\section*{Reconstruction error of a periodic site grid}

Heights read at the sites of a lattice leave the heights between the sites to be estimated. For a stationary height map read without noise, the least mean-square error of a linear estimate, averaged over the unit cell, is
\begin{equation}
\bar\varepsilon=\int\!\frac{d^2k}{(2\pi)^2}\,S(\mathbf k)-\int_{\mathcal B}\!\frac{d^2k}{(2\pi)^2}\,
\frac{\sum_{\mathbf G}S(\mathbf k+\mathbf G)^2}{\sum_{\mathbf G}S(\mathbf k+\mathbf G)} .
\label{eq:main}
\end{equation}
Problems 1 to 3 derive this formula, Problems 4 and 5 evaluate it for one spectrum, and Problem 6 applies it to a polished copper layout.

\subsection*{Conventions}

The real field $z(\mathbf r)$ is the height minus its known mean. Its covariance $C(\mathbf r)=\mathrm E[z(\mathbf r')z(\mathbf r'+\mathbf r)]$ does not depend on $\mathbf r'$. The power spectrum $S(\mathbf k)\ge 0$ is integrable and even, with
\begin{equation}
C(\mathbf r)=\int\!\frac{d^2k}{(2\pi)^2}\,S(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r},\qquad C(0)=\sigma^2 .
\label{eq:cov}
\end{equation}
The sites $\mathbf R$ form an infinite lattice with cell area $\Omega$. The reciprocal vectors $\mathbf G$ satisfy $e^{i\mathbf G\cdot\mathbf R}=1$. The Brillouin zone $\mathcal B$ has area $(2\pi)^2/\Omega$, and its translates by all $\mathbf G$ cover the plane once, apart from boundaries of zero area. A linear estimate is a finite weighted sum of readings or a mean-square limit of such sums.

\subsection*{Problem 1: the error as a spectral integral}

The height at $\mathbf r$ is estimated by $\hat z(\mathbf r)=\sum_{\mathbf R}a_{\mathbf R}z(\mathbf R)$ with finitely many real weights. Express the mean-square error $\varepsilon(\mathbf r)$ through $S$.

\paragraph{Solution.} Expanding the square and taking expectations gives
\begin{equation}
\varepsilon(\mathbf r)=C(0)-2\sum_{\mathbf R}a_{\mathbf R}C(\mathbf r-\mathbf R)+\sum_{\mathbf R,\mathbf R'}a_{\mathbf R}a_{\mathbf R'}C(\mathbf R-\mathbf R') .
\label{eq:expand}
\end{equation}
Define $A(\mathbf k)=\sum_{\mathbf R}a_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}$. Inserting \eqref{eq:cov} turns the three terms into integrals of $S$ times $1$, $-2\,\mathrm{Re}[e^{i\mathbf k\cdot\mathbf r}A^*(\mathbf k)]$ and $|A(\mathbf k)|^2$. These combine to a square:
\begin{equation}
\varepsilon(\mathbf r)=\int\!\frac{d^2k}{(2\pi)^2}\,S(\mathbf k)\,\bigl|e^{i\mathbf k\cdot\mathbf r}-A(\mathbf k)\bigr|^2 .
\label{eq:spectral}
\end{equation}
Choosing weights therefore means approximating the plane wave $e^{i\mathbf k\cdot\mathbf r}$ by $A(\mathbf k)$. Since $e^{i\mathbf G\cdot\mathbf R}=1$, the function $A$ has the period of the reciprocal lattice: $A(\mathbf k+\mathbf G)=A(\mathbf k)$.

\subsection*{Problem 2: the best weights at one point}

Find the least value of $\varepsilon(\mathbf r)$ and the weights that give it.

\paragraph{Solution.} Cut the plane into translates of $\mathcal B$ and shift each piece back to $\mathcal B$. All waves $\mathbf k+\mathbf G$ then share one value $A(\mathbf k)$. With
\begin{equation}
P(\mathbf k)=\sum_{\mathbf G}S(\mathbf k+\mathbf G),\qquad
T(\mathbf k,\mathbf r)=\sum_{\mathbf G}S(\mathbf k+\mathbf G)\,e^{i(\mathbf k+\mathbf G)\cdot\mathbf r},
\end{equation}
completing the square gives
\begin{equation}
\sum_{\mathbf G}S(\mathbf k+\mathbf G)\bigl|e^{i(\mathbf k+\mathbf G)\cdot\mathbf r}-A\bigr|^2
=P\,\Bigl|A-\frac{T}{P}\Bigr|^2+P-\frac{|T|^2}{P}.
\label{eq:square}
\end{equation}
The integral of $P$ over $\mathcal B$ equals the integral of $S$ over the plane, so $P$ is finite for almost every $\mathbf k$. Where $P=0$ every term on the left vanishes, and the ratios are set to zero there. The first term on the right is not negative, so
\begin{equation}
\varepsilon_{\min}(\mathbf r)=\int_{\mathcal B}\!\frac{d^2k}{(2\pi)^2}\Bigl[P(\mathbf k)-\frac{|T(\mathbf k,\mathbf r)|^2}{P(\mathbf k)}\Bigr]
\label{eq:local}
\end{equation}
is a lower bound.

The bound is reached in the limit of many sites. The target $A_\ast=T/P$ satisfies $|A_\ast|\le 1$, and $A_\ast(-\mathbf k)=A_\ast(\mathbf k)^*$ because $S$ is even. Its Fejér means are finite sums of $e^{i\mathbf k\cdot\mathbf R}$ with real coefficients and modulus at most 1. They converge to $A_\ast$ in mean square over $\mathcal B$, so a subsequence converges for almost every $\mathbf k$. The excess $P|A-A_\ast|^2$ is at most $4P$, which is integrable, and dominated convergence sends its integral to zero.

The limiting weights are the Fourier coefficients of $A_\ast$. Unfolding the integral over $\mathcal B$ into one over the plane gives
\begin{equation}
a_{\mathbf R}=W(\mathbf r-\mathbf R),\qquad
W(\mathbf r)=\Omega\int\!\frac{d^2k}{(2\pi)^2}\,\frac{S(\mathbf k)}{P(\mathbf k)}\,e^{i\mathbf k\cdot\mathbf r}.
\label{eq:weights}
\end{equation}

\subsection*{Problem 3: the average over the cell}

Average \eqref{eq:local} over the unit cell, and state when the average is zero.

\paragraph{Solution.} The position enters through
\begin{equation}
|T|^2=\sum_{\mathbf G,\mathbf G'}S(\mathbf k+\mathbf G)\,S(\mathbf k+\mathbf G')\,e^{i(\mathbf G-\mathbf G')\cdot\mathbf r}.
\end{equation}
The cell average of $e^{i(\mathbf G-\mathbf G')\cdot\mathbf r}$ is 1 for $\mathbf G=\mathbf G'$ and 0 otherwise. The double sum converges absolutely wherever $P$ is finite, so it may be averaged term by term. What remains is
\begin{equation}
Q(\mathbf k)=\sum_{\mathbf G}S(\mathbf k+\mathbf G)^2,\qquad
\bar\varepsilon=\int_{\mathcal B}\!\frac{d^2k}{(2\pi)^2}\Bigl[P-\frac{Q}{P}\Bigr].
\label{eq:avg}
\end{equation}
Unfolding the integral of $P$ gives \eqref{eq:main}. The weights at different $\mathbf r$ are chosen independently, so the average of the least errors is the least average error.

Since $P^2-Q$ is the sum of the products with $\mathbf G\ne\mathbf G'$,
\begin{equation}
\bar\varepsilon=\int_{\mathcal B}\!\frac{d^2k}{(2\pi)^2}\,
\frac{\sum_{\mathbf G\neq\mathbf G'}S(\mathbf k+\mathbf G)S(\mathbf k+\mathbf G')}{P(\mathbf k)} .
\end{equation}
The error comes from pairs of waves that look alike on the sites. It vanishes exactly when, for almost every $\mathbf k$ in $\mathcal B$, at most one of the values $S(\mathbf k+\mathbf G)$ is nonzero. A spectrum confined to $\mathcal B$ meets this condition.

\subsection*{Problem 4: exponential covariance on a line}

Problems 1 to 3 hold on a line with $dk/2\pi$ in place of $d^2k/(2\pi)^2$. Take sites at spacing $a$ and a field of unit variance with
\begin{equation}
c(x)=e^{-|x|/\ell},\qquad s(k)=\frac{2\ell}{1+k^2\ell^2}.
\end{equation}
Find the least averaged error as a function of $u=a/\ell$.

\paragraph{Solution.} Let $\theta=ka$, and let $p$ and $q$ be the sums of $s$ and $s^2$ over the shifts $2\pi n/a$. Poisson summation turns $p$ into a geometric series:
\begin{equation}
p=a\sum_{m=-\infty}^{\infty}e^{-|m|u}e^{-im\theta}=\frac{a\sinh u}{\cosh u-\cos\theta}.
\label{eq:p}
\end{equation}
The function $s^2$ is the transform of the convolution of $c$ with itself, which is $(\ell+|x|)e^{-|x|/\ell}$. The extra factor $|m|$ follows from $-\partial/\partial u$ acting on the series in \eqref{eq:p}:
\begin{equation}
q=a\left[\frac{\ell\sinh u}{\cosh u-\cos\theta}+\frac{a(\cosh u\cos\theta-1)}{(\cosh u-\cos\theta)^2}\right].
\end{equation}
Dividing, and using $\cosh u\cos\theta-1=\sinh^2u-\cosh u\,(\cosh u-\cos\theta)$, gives
\begin{equation}
\frac qp=\ell-a\coth u+\frac{a\sinh u}{\cosh u-\cos\theta}.
\end{equation}
By \eqref{eq:p} the last term has the average $a$ over one period of $\theta$, the $m=0$ term of the series. Since $dk/2\pi=d\theta/(2\pi a)$,
\begin{equation}
\int_{-\pi/a}^{\pi/a}\frac{dk}{2\pi}\,\frac qp=1+\frac1u-\coth u .
\label{eq:J}
\end{equation}
The least averaged error on the line is therefore the Langevin function
\begin{equation}
\Lambda(u)=\coth u-\frac1u .
\end{equation}
Its derivative $1/u^2-1/\sinh^2u$ is positive for $u>0$ because $\sinh u>u$. A wider spacing thus gives a larger error.

\subsection*{Problem 5: the square grid}

A square grid of pitch $a$ has its axes along $x$ and $y$, and the field has the covariance
\begin{equation}
C(x,y)=\sigma^2e^{-(|x|+|y|)/\ell}.
\label{eq:sep}
\end{equation}
Find $\bar\varepsilon$, the weights, and the error at the cell centre.

\paragraph{Solution.} The spectrum is $S=\sigma^2s(k_x)s(k_y)$. Both lattice sums factorise, so $Q/P=\sigma^2\,(q/p)_x\,(q/p)_y$. The zone integral is $\sigma^2$ times the square of \eqref{eq:J}, and
\begin{equation}
\bar\varepsilon=\sigma^2\Bigl\{1-\bigl[1-\Lambda(u)\bigr]^2\Bigr\}.
\label{eq:square-grid}
\end{equation}

The weight function \eqref{eq:weights} factorises too: $W=w(x)w(y)$, where $w$ has the transform $a\,s/p$. This is
\begin{equation}
\frac{a\,s}{p}=\frac{2\ell\,(\cosh u-\cos ka)}{(1+k^2\ell^2)\sinh u}
=\int_{-a}^{a}\frac{\sinh[(a-|x|)/\ell]}{\sinh u}\,e^{-ikx}\,dx ,
\end{equation}
so that
\begin{equation}
w(x)=\frac{\sinh[(a-|x|)/\ell]}{\sinh u}\quad(|x|\le a),\qquad w(x)=0\quad(|x|>a).
\end{equation}
Inside a cell the best estimate reads its four corners and no other site. A finite grid that contains these corners can form the same estimate, and it cannot do better than the infinite lattice. Equation \eqref{eq:square-grid} therefore holds for every complete cell of a finite grid under the model \eqref{eq:sep}.

For the best weights, $|T|^2/P=A_\ast T^*$, and \eqref{eq:local} becomes $C(0)-\sum_{\mathbf R}a_{\mathbf R}C(\mathbf r-\mathbf R)$. Measure $x$ and $y$ from one corner, with $0\le x,y\le a$. The sum over the corners factorises:
\begin{equation}
\varepsilon_{\min}(x,y)=\sigma^2\,[1-g(x)g(y)],\qquad
g(x)=1-\frac{2\sinh(x/\ell)\sinh[(a-x)/\ell]}{\sinh u}.
\label{eq:g}
\end{equation}
Here $g(x)=w(x)e^{-x/\ell}+w(a-x)e^{-(a-x)/\ell}$ was simplified with the addition theorem for $\sinh u$. The product of hyperbolic sines equals $\tfrac12\{\cosh u-\cosh[(2x-a)/\ell]\}$ and is largest at $x=a/2$. Since $g$ is positive, the error is largest at the cell centre:
\begin{equation}
\varepsilon_{\rm centre}=\sigma^2\bigl\{1-[1-\tanh(u/2)]^2\bigr\}.
\label{eq:centre}
\end{equation}
The average of $1-g$ over $0\le x\le a$ is $\coth u-1/u$. This real-space route reproduces the spectral result $\Lambda(u)$.

\subsection*{Problem 6: a polished copper layout}

The topography of a polished copper layout is read on a square grid of pitch 100~$\mu$m. The height map is modelled by \eqref{eq:sep} with an assumed standard deviation $\sigma$ of 20~nm and an assumed correlation length $\ell$ of 400~$\mu$m. The grid axes follow the $x$ and $y$ axes of the model, and the readings are free of noise.

(a) Find the root-mean-square (rms) reconstruction error over the cell and at its centre.

(b) Compare it with the rms error when each point takes the reading of its nearest site.

(c) Find the pitch that brings the rms error over the cell to 5~nm.

\paragraph{Solution.} (a) The ratio of pitch to correlation length is $u=$ 0.250, and $\Lambda(u)=$ 0.0830. Equation \eqref{eq:square-grid} gives $\bar\varepsilon/\sigma^2=$ 0.159, hence an rms error of 7.98~nm over the cell. Equation \eqref{eq:centre} gives 9.66~nm at the centre. There each corner has the weight $w(a/2)^2=1/[4\cosh^2(u/2)]=$ 0.246. The four weights sum to less than 1, so the best estimate is drawn towards the known mean.

(b) Copying the reading at offset $(x,y)$ gives the error $2\sigma^2[1-e^{-(|x|+|y|)/\ell}]$. The nearest site has $|x|,|y|\le a/2$, and averaging over this square gives
\begin{equation}
\bar\varepsilon_{\rm near}=2\sigma^2\left\{1-\left[\frac{2}{u}\bigl(1-e^{-u/2}\bigr)\right]^2\right\}.
\label{eq:near}
\end{equation}
The rms error is then 9.65~nm. The readings are the same in both cases, so the difference from (a) is due to the weights alone.

(c) Let $e$ be the required rms error. Setting $\bar\varepsilon=e^2$ in \eqref{eq:square-grid} gives
\begin{equation}
\Lambda(u)=1-\sqrt{1-e^2/\sigma^2}.
\label{eq:design}
\end{equation}
Because $\Lambda$ increases, the root is unique. It is $u=$ 0.0953, which corresponds to a pitch of 38.1~$\mu$m. The number of sites per area grows by the factor 6.88.

How fine must the grid be for a required error, with the best weights and with the nearest reading? The plot shows the rms error over the cell against the pitch for both estimates, with $\sigma=$ 20~nm and $\ell=$ 400~$\mu$m held fixed. Both curves rise steeply at small pitch and then flatten, and the nearest-site estimate meets the required 5~nm only at a smaller pitch than the best weights do.

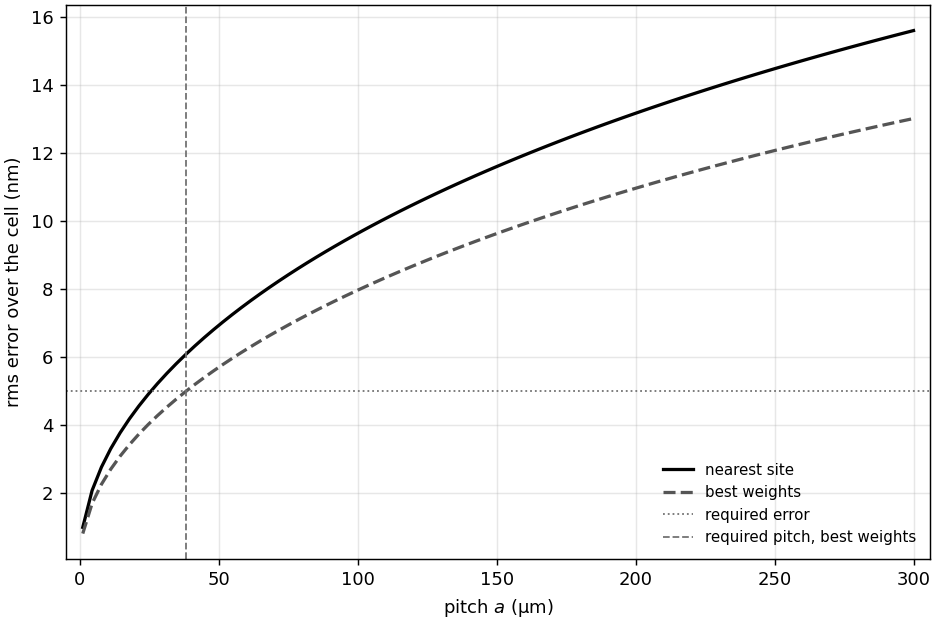

The cost of a finer grid follows from $\Lambda(u)=u/3+O(u^3)$, which gives
\begin{equation}
\frac{\bar\varepsilon}{\sigma^2}=\frac{2a}{3\ell}+O\!\left(\frac{a^2}{\ell^2}\right).
\end{equation}
In the limit $a\ll\ell$ the rms error scales as $\sqrt a$. Halving it then takes a quarter of the pitch and sixteen times as many sites per area. These numbers and this scaling belong to the model \eqref{eq:sep} with its assumed parameters. For another stationary spectrum, the error follows from \eqref{eq:main} with that spectrum inserted.